Crossover temperature for thermal release of fluorine from NF₃

1. Result and conventions

A carrier gas or solid decomposes and releases fluorine. I write ΔH for the reaction enthalpy, ΔS for the standard reaction entropy and Δn for the moles of gas formed minus the moles of gas consumed, all for the same written reaction. Every gaseous species, reactant or product, has the same partial pressure p. The standard pressure is p° = 1 bar. The claim is that decomposition is favourable for

T > T*, with T* = ΔH / (ΔS − Δn R ln(p/p°)),

provided the denominator is positive. I call this denominator D, so T* = ΔH/D.

"Favourable" means that the second law permits the forward reaction to run unaided at the stated temperature and partial pressures, and forbids the reverse.

The premises shared by both derivations are:
- the gases are ideal;
- ΔH and ΔS do not depend on temperature;
- a condensed participant, if there is one, is pure and its volume is set to zero;
- the mixture is so large that one mole of reaction leaves its partial pressures unchanged.

I take ΔH > 0, so that T* is a positive temperature.

For NF₃ I write the reaction per mole of carrier:

NF₃ → ½ N₂ + 3/2 F₂, Δn = ½ + 3/2 − 1 = 1.

Writing 2 NF₃ → N₂ + 3 F₂ instead doubles ΔH, ΔS and Δn together. The factor 2 cancels in ΔH/D, and T* is unchanged.

2. First derivation: chemical potentials

I start from the Gibbs energy G of the reacting mixture. Let ξ be the extent of reaction in moles and νᵢ the stoichiometric numbers, positive for products and negative for reactants. At fixed temperature and total pressure,

dG = (Σ νᵢ μᵢ) dξ.

The second law requires dG < 0 for a spontaneous change without useful work. The forward reaction has dξ > 0, so it is favourable when

ΔG ≡ Σ νᵢ μᵢ < 0.

Next I need μᵢ at partial pressure p. For an ideal gas at constant temperature, dμ = v dp with molar volume v = RT/p. Integration from p° to p gives

μᵢ(T, p) = μᵢ°(T) + RT ln(p/p°).

In an ideal mixture each gas has the chemical potential it would have alone at its partial pressure, so this expression holds for each gaseous species. A condensed participant of zero volume keeps μᵢ = μᵢ°(T).

Now I sum over the reaction. The standard parts give

Σ νᵢ μᵢ° = ΔH − TΔS.

The logarithm is the same for every gas, so it comes out of the sum, and the stoichiometric numbers of the gases add up to Δn:

ΔG = ΔH − TΔS + Δn RT ln(p/p°).

Collecting the terms in T,

ΔG = ΔH − T [ΔS − Δn R ln(p/p°)] = ΔH − TD.

The condition ΔG < 0 is therefore TD > ΔH. Since D > 0, I may divide by it without reversing the inequality:

T > ΔH/D = T*.

This is the result. The same line settles the case D ≤ 0: with ΔH > 0, ΔG is then positive at every positive temperature, and there is no crossover.

3. Second derivation: reversible engines

Here I use heat, work and the second law for cycles, without a chemical potential or a Gibbs energy. I first find the curve T*(p) on which the reaction is in equilibrium with all gases at partial pressure p. Then I determine which side of the curve favours decomposition.

3a. A cycle between two neighbouring points of the curve

I imagine a box that holds the equilibrium mixture at temperature T and partial pressures p. Each gas also has its own cylinder at pressure p, joined to the box by a membrane that passes that gas alone. Reactants can be pushed in and products drawn out reversibly. One mole of reaction carried out in this way absorbs the heat ΔH, because the pressures are constant and the work done is pressure-volume work. The gases do the work Δn RT.

The cycle has four legs:
- Leg 1: convert reactants into products at (T, p).
- Leg 2: take the products to the neighbouring point (T − dT, p − dp) of the curve.
- Leg 3: convert the products back into reactants there.
- Leg 4: return the reactants to (T, p).

The contents of the box follow the curve down in leg 2 and back up in leg 4, so their heat and work cancel.

First I add up the work done by the gases. Legs 1 and 3 together give

Δn RT − Δn R(T − dT) = Δn R dT.

In leg 2 one mole of gas does the work ∫ p dv. Since p dv = d(pv) − v dp and pv = RT, this work is −R dT + (RT/p) dp to first order, where dT and dp denote the decreases. In leg 4 the reactants do the opposite work per mole. The difference between products and reactants is Δn moles, so legs 2 and 4 together give

−Δn R dT + Δn (RT/p) dp.

The terms in dT cancel, and the work of the whole cycle is

W = Δn RT dp/p.

Next I find the same work from the heat. The conversion heats +ΔH and −ΔH cancel in the sum, so by the first law the net heat q of legs 2 and 4 equals W. The cycle is reversible, so the sum of heat over temperature vanishes:

ΔH/T − ΔH/(T − dT) + q/T = 0 to first order.

This gives q = ΔH dT/T. Equating the two expressions for the work,

Δn RT dp/p = ΔH dT/T.

I divide by T ΔH and use dT/T² = −d(1/T):

d(1/T) = −(Δn R/ΔH) d ln p.

3b. The starting point and the integration

The curve needs one fixed point, and I take it at p = p°. Let T₀ be the equilibrium temperature there. Conversion at T₀ is reversible and absorbs ΔH, so the entropy of the reacting substances rises by ΔH/T₀. All of them are in their standard states, so this rise is ΔS, and

1/T₀ = ΔS/ΔH.

Integrating from p° to p with constant ΔH gives

1/T* = ΔS/ΔH − (Δn R/ΔH) ln(p/p°) = D/ΔH.

Hence T* = ΔH/D, the same temperature as before.

3c. Which side favours decomposition

Let a heat reservoir and the mixture be at a temperature T different from T*, with all partial pressures still p. I convert one mole of reaction reversibly by a detour at constant pressure. I draw the reactants from the mixture through their membranes and bring them from T to T*. There I convert them in an equilibrium box, bring the products back to T and return them to the mixture.

Since ΔH is constant, the heat capacities of reactants and products are equal in total. The heat exchanged with auxiliary reservoirs at each intermediate temperature on the way out is therefore given back on the way in, and these reservoirs end unchanged.

The conversion at T* needs the heat ΔH. A reversible engine working between T and T* supplies it. The engine takes ΔH·T/T* from the reservoir at T, delivers ΔH at T*, and yields the difference as useful work:

w = ΔH (T/T* − 1).

For T > T* this work is positive. Suppose the reverse reaction could then run unaided at T. I would let it run and afterwards restore the mixture by the detour. The outcome would be a cycle that turns heat from a single reservoir into work, which the second law forbids. The reverse reaction is thus excluded. The forward reaction is permitted, since it corresponds to the detour with its work w dissipated as heat in the reservoir.

For T < T* the work w is negative, and the detour run backwards yields positive work. The same argument now excludes the unaided forward reaction. Decomposition is therefore favourable for T > T*, which completes the second derivation.

The two routes can be compared away from the crossover as well. With ΔH/T* = D,

w = TD − ΔH = −ΔG.

The useful work of the engine is the decrease in Gibbs energy per mole of reaction.

4. Numbers for a model of NF₃ at 1 mbar

I use a model gas with the stoichiometry of NF₃, an assumed ΔH of 130 kJ/mol and an assumed ΔS of 140 J/(mol K), both per mole of carrier. The temperatures below belong to this model.

Each of the three gases has the partial pressure p = 100 Pa, which is 1 mbar. The total pressure is then 3p = 300 Pa. With p° = 10⁵ Pa,

ln(p/p°) = −6.91,
D = 197 J/(mol K),
T* = 658 K.

With all partial pressures at 1 bar the logarithm vanishes, and the crossover lies at T₀ = ΔH/ΔS = 929 K. Going from 1 bar to 1 mbar lowers the crossover by 270 K. The sign follows from the formula: for Δn > 0 and p < p° the term −Δn R ln(p/p°) is positive, so it increases D and lowers T*.

I check both sides of the crossover at 1 mbar:
- At 600 K, ΔG = 11.5 kJ/mol. It is positive, and decomposition is not favourable.
- At 700 K, ΔG = −8.20 kJ/mol. It is negative, and decomposition is favourable. The engine of section 3c yields w = 8.20 kJ/mol at this temperature.

Temperature T is plotted against the common partial pressure p, with the crossover T* drawn as a curve for fixed ΔH = 130 kJ/mol and ΔS = 140 J/(mol K). Decomposition is favourable above the curve, which falls as p is lowered. The two states checked at 100 Pa lie on opposite sides of it.

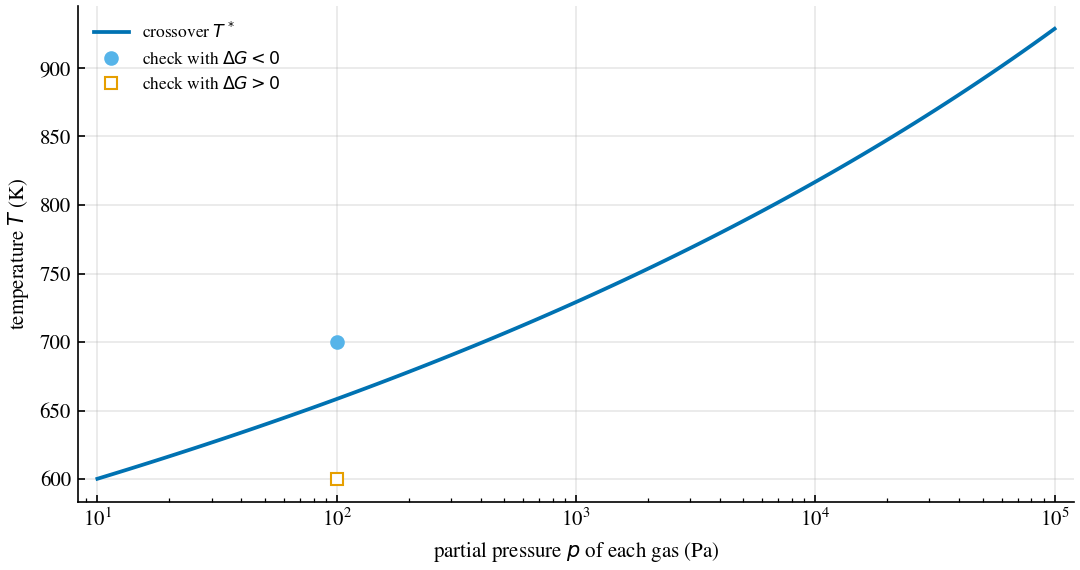

The crossover refers to the stated composition. Pure NF₃ releases three moles of F₂ per mole of N₂, so a closed vessel filled with pure NF₃ does not reach equal partial pressures of N₂ and F₂ by this reaction alone. For such a vessel the common logarithm has to be replaced by Σ νᵢ ln(pᵢ/p°), with the actual partial pressures pᵢ.

5. What each route assumes

Both routes rest on the premises of section 1. Neither contains a rate, so T* gives the permitted direction and no reaction time.

The first route further assumes:
- G is a function of state whose decrease at fixed temperature and total pressure decides the direction;
- each gas in the mixture has the chemical potential it would have alone at its partial pressure;
- D > 0, for the final division. The sign of ΔS by itself does not matter.

The second route further assumes:
- ideal membranes, reversible engines and reversible heat exchange are admissible in a thought experiment;
- an equilibrium temperature exists at every pressure between p° and p, and it varies smoothly with pressure;
- ΔS > 0, because the integration starts at T₀ = ΔH/ΔS, which has to be a positive temperature;
- D > 0 at the final pressure. Since D is linear in ln p, it is then positive along the whole path from p° to p.

The model of section 4 has ΔH, ΔS and D positive, so both routes apply to it and give the same T*.